Diffusion and the trap-filled limit of a GaN buffer

Electrons injected into an insulating buffer charge its empty traps, and the vertical leakage rises steeply when the traps are full. For a buffer of thickness L, static permittivity ε and net trap density N_t, the trap-filled limit places this rise at

V_TFL = qN_tL²/(2ε),   (1)

where q is the elementary charge. One assumption behind (1) is that the electrons move by drift alone. We locate the step at which it enters, restore diffusion, and derive the resulting shift and finite slope of the rise.

Model and conventions

The buffer occupies 0 < x < L, with the cathode at x = 0. The electrostatic potential ψ obeys ψ(0) = 0 and ψ(L) = V > 0. We write F = dψ/dx, so that positive F pushes electrons toward the anode. The current density J is q times the electron flux toward the anode, and V_T = k_BT/q is the thermal voltage. The following premises hold throughout.

(a) The state is steady, one-dimensional and isothermal, and there are no holes. The free electrons are nondegenerate, with density n(x), constant mobility μ and, by the Einstein relation, diffusion coefficient D = μV_T.

(b) The traps are uniform and acceptor-like: neutral when empty, of charge −q when filled. They are empty before injection, and the buffer contains no polarisation or donor charge. They exchange electrons with the conduction band at field-independent rates, so the filled fraction is n/(n + n_1), with n_1 = N_c exp(−E_t/k_BT). Here E_t is the depth of the level and N_c the effective density of states, with the degeneracy factor of the level absorbed.

(c) The contacts are identical reservoirs that hold the electron density at the value n_c. There is therefore no built-in voltage, and V is the applied voltage.

(d) In the range of currents considered, n_1 ≪ n ≪ N_t. The traps are then full and the space charge is −qN_t. The last section checks this premise against the solution.

Where the assumption enters

Under premise (d), Poisson's equation reads dF/dx = qN_t/ε, so F(x) = F(0) + qN_tx/ε. A second integration across the buffer gives

V = V_TFL + F(0)L.   (2)

Electrostatics leaves F(0) open, and the transport law has to fix it. With drift alone the law is J = qμnF. It contains no derivative of n, and we impose the density at the injecting contact, n(0) = n_c. Then F(0) = J/(qμn_c), and

V = V_TFL + JL/(qμn_c).   (3)

For J ≪ qμn_cV_TFL/L the second term is small beside the first. The current can then grow by decades at nearly constant voltage, which is the steep rise described by (1).

The assumption has thus entered through the boundary value F(0). A drift current toward the anode needs F > 0 at every point, so (2) forbids full traps below V_TFL. Diffusion can carry electrons against the electric force. It allows F(0) < 0, and (2) multiplies this boundary value by the whole thickness L.

The current with diffusion

With both mechanisms the transport law is

J = qμnF − qD dn/dx = −qD exp(ψ/V_T) d/dx[n exp(−ψ/V_T)],   (4)

where the second form uses D = μV_T. In the steady state J is independent of x. We multiply (4) by exp(−ψ/V_T), integrate over the buffer and use n(0) = n(L) = n_c:

J = qDn_c[1 − exp(−V/V_T)] / ∫₀ᴸ exp(−ψ/V_T) dx.   (5)

The space charge is unchanged, so ψ is still a parabola. Let x_m be the position of its vertex, so that F(0) = −qN_tx_m/ε. Then

ψ(x) = (qN_t/2ε)[(x − x_m)² − x_m²],   V = V_TFL(1 − 2x_m/L).   (6)

For V < V_TFL the vertex lies inside the buffer. The electron energy −qψ has a maximum there, of height qφ above its value at the cathode, with φ = qN_tx_m²/(2ε). Electrons diffuse up to this barrier and drift away beyond it. The plane of zero field, which (1) places at the cathode, has moved inward by x_m.

The natural unit of length is the Debye length formed with the trap density. We define

λ = √(εV_T/(qN_t)),   ξ = x/λ,   s = x_m/λ,   ℓ = L/λ.   (7)

In these variables ψ/V_T = [(ξ − s)² − s²]/2, and

V_TFL = V_Tℓ²/2,   φ = V_Ts²/2,   V = V_TFL − V_Tℓs.

The integrand of (5) is a Gaussian of width λ centred on x_m, and its integral is

λ√(π/2) exp(s²/2) [erf(s/√2) + erf((ℓ − s)/√2)].

The current is therefore

J = J_0 G exp(−s²/2),   J_0 = qDn_c/(√(2π) λ),   (8)

with

G = 2[1 − exp(−V/V_T)] / [erf(s/√2) + erf((ℓ − s)/√2)].   (9)

Together with V = V_TFL − V_Tℓs, these equations give the current–voltage curve with s as parameter.

Two cases connect it to the drift result; in both we take ℓ ≫ 1. At V = V_TFL the barrier vanishes, s = 0, and J = 2J_0. Above V_TFL the parameter s is negative. For −s ≫ 1 the denominator of (9) tends to √(2/π) exp(−s²/2)/|s|, so J tends to qDn_c|s|/λ = qμn_cF(0), which is (3). The drift law is thus recovered at currents well above J_0, and the correction is to be sought at currents below J_0.

The first correction

Suppose that the Gaussian lies well inside the buffer, s ≫ 1 and ℓ − s ≫ 1, and that V ≫ V_T. Then G tends to 1, and (8) becomes J = J_0 exp(−φ/V_T). A given current fixes the barrier and its position:

φ = V_T ln(J_0/J),   x_m = λ√(2 ln(J_0/J)).   (10)

Inserting x_m in (6) gives the voltage at which this current flows:

V = V_TFL − ΔV,   ΔV = 2√(V_TFL V_T ln(J_0/J)).   (11)

The relative correction is

ΔV/V_TFL = 2x_m/L = 2(λ/L)√(2 ln(J_0/J)).

Diffusion lowers the voltage, by a fraction of first order in λ/L. The scale of the shift is the geometric mean of V_T and V_TFL. Apart from the logarithm, ΔV grows as L√(N_tT), while the relative correction at fixed temperature falls as 1/(L√N_t).

The rise also acquires a finite slope. Differentiating (11) gives the voltage needed for one decade of current,

S = dV/d(log₁₀J) = (ln 10) V_T L/x_m.   (12)

The factor L/x_m has an electrostatic origin. From (6) and the definition of φ we find dφ/dV = −x_m/L, so this fraction of each added volt goes into lowering the barrier. The exponential rise lies below V_TFL, and V_TFL marks its upper end, where the barrier has disappeared. A threshold voltage read from the rise consequently depends on the current at which it is read.

Equation (11) can be inverted for the trap density. Written as V = V_TFL − 2√(V_TFL φ), it is equivalent to V + φ = (√V_TFL − √φ)². Since x_m < L, the positive root applies, and

N_t = (2ε/(qL²)) [√φ + √(V + φ)]².   (13)

The barrier φ follows from (10) and depends logarithmically on N_t through J_0. Setting φ = 0 returns (1). A density obtained by inserting the threshold voltage in (1) is too small by the fraction 2x_m/L.

Size in a carbon-doped buffer

Take a carbon-doped GaN buffer with L = 2 μm and net N_t = 3 × 10¹⁶ cm⁻³ at T = 300 K, with the current along the c axis. The static relative permittivity along c is 10.4 (compiled value, Ioffe Institute). These data give

V_TFL = 104.4 V,   V_T = 25.9 mV,   λ = 22.3 nm,   ℓ = 89.9.

For transport and injection we assume a mobility μ = 300 cm²/(V s) and a contact density n_c = 10¹⁵ cm⁻³. We represent the carbon-related traps by one level of assumed depth E_t = 1.5 eV, with an assumed N_c = 2 × 10¹⁸ cm⁻³. The numbers that follow belong to this model. Its current scale is J_0 = 223 A/cm², and (10) to (12) give the following values.

J (A/cm²) | x_m (nm) | φ (V) | V (V) | ΔV/V_TFL (%) | S (V per decade)
10⁻⁶ | 138 | 0.497 | 90.0 | 13.8 | 0.86
10⁻³ | 110 | 0.318 | 92.9 | 11.0 | 1.08
1 | 73.2 | 0.140 | 96.8 | 7.3 | 1.63

Let the middle row define the threshold. There ΔV = 11.5 V, about a tenth of V_TFL, although V_T/V_TFL is as small as 2.5 × 10⁻⁴. The barrier is a fraction of a volt, but ΔV = 2φL/x_m magnifies it by a factor of 36.2. At the same current the extra term in the drift result (3) is 4.2 × 10⁻⁶ V, and it has the opposite sign. Interpreting the threshold voltage with (1) would give a trap density of 2.67 × 10¹⁶ cm⁻³ in place of 3 × 10¹⁶ cm⁻³.

The assumed mobility and contact density enter ΔV through their product, under a logarithm and a square root. Dividing μn_c by ten changes the shift at threshold to 10.4 V, and multiplying it by ten gives 12.6 V.

Keeping G amounts to replacing J_0 by GJ_0, which lowers V by a further V_T(L/x_m) ln G to first order in ln G. This is largest in the last row, where s is smallest. There G − 1 = 5.0 × 10⁻⁴, and the voltage changes by 0.36 mV.

At which currents does diffusion move the voltage away from the drift result? The plot shows V against J for the model buffer (L = 2 μm, N_t = 3 × 10¹⁶ cm⁻³, T = 300 K), from (8) and (9) and from the drift law (3), with the three tabulated values of (11) as points. Well above J_0 = 223 A/cm² the two curves approach each other; below J_0 the drift voltage settles at V_TFL = 104.4 V, while the voltage with diffusion keeps falling and reaches 90.0 V at 10⁻⁶ A/cm².

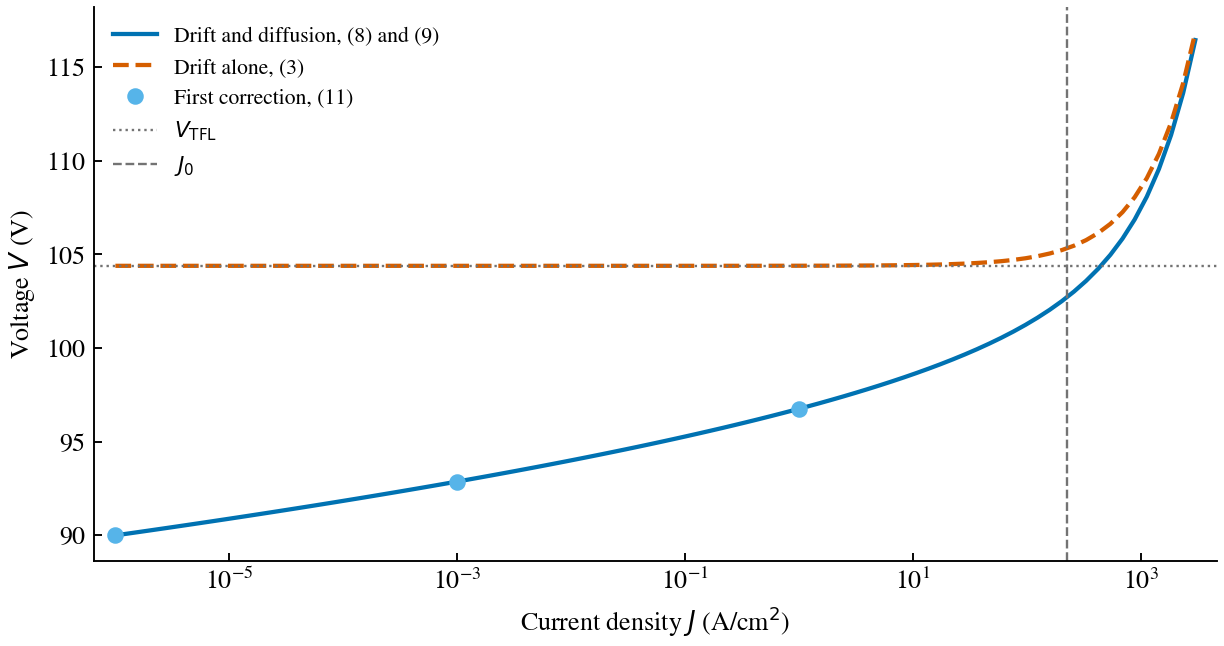

Consistency of the fixed space charge

Equation (11) is the leading correction if the charges omitted under premise (d) shift the voltage by much less than ΔV. Let δN(x) be an additional density of electrons, free or trapped. It changes the potential by δψ, with d²δψ/dx² = qδN/ε and δψ(0) = 0. At fixed J and for V ≫ V_T, the integral in (5) must keep its value, so the Gaussian average of δψ vanishes. To leading order in the width λ/x_m this condition is δψ(x_m) = 0. Integrating twice, we obtain the first-order change of the voltage,

δV = (q/ε)[(L/x_m − 1) ∫ from 0 to x_m of x δN dx + ∫ from x_m to L of (L − x) δN dx].   (14)

Both weights are positive, so a bound on |δN| gives a bound on |δV|.

Consider first the traps that remain empty. Because F(0) < 0, equation (4) makes n fall on leaving the cathode. It returns to n_c at the anode and so has an interior minimum. There dn/dx = 0 and n = J/(qμF). Since F < 2V_TFL/L throughout, n exceeds JL/(2qμV_TFL) everywhere, and the empty fraction is less than

f = 2qμn_1V_TFL/(JL).   (15)

A uniform |δN| = fN_t in (14) gives |δV| = fV_TFL(1 − x_m/L), which is less than fV_TFL. The bound is largest at the lowest current of the table, where f = 6.3 × 10⁻¹² and fV_TFL = 6.6 × 10⁻⁷ mV.

Consider next the free electrons, δN = n. By (4), n exp(−ψ/V_T) decreases with x. On the cathode side of the barrier, 0 < ξ < s, this gives n ≤ n_c exp(ψ/V_T) ≤ n_c exp(−sξ/2). On the anode side, integrating (4) from x to L gives

n(x) = n_c exp[(ψ(x) − V)/V_T] + (J/(qD)) ∫ from x to L of exp[(ψ(x) − ψ(x′))/V_T] dx′.

For s < ξ < ℓ the first term is at most n_c exp[−(ℓ − s)(ℓ − ξ)/2]. The integral in the second is at most the half-Gaussian λ√(π/2), so that term is at most n_cJ/(2J_0). We insert these bounds in (14) and extend the integrals of the exponentials to infinity:

δV ≤ V_T (n_c/N_t) [4(ℓ/s − 1)/s² + 4/(ℓ − s)² + (J/J_0)(ℓ − s)²/4].   (16)

For the three rows of the table the right side is 1.2, 2.4 and 16 mV.

In every row, the bounds for empty traps and for free electrons are each below one percent of ΔV. Under premises (a) to (c), equation (11) thus describes the model buffer over the tabulated range, and diffusion moves the threshold at 10⁻³ A/cm² from 104.4 V to 92.9 V.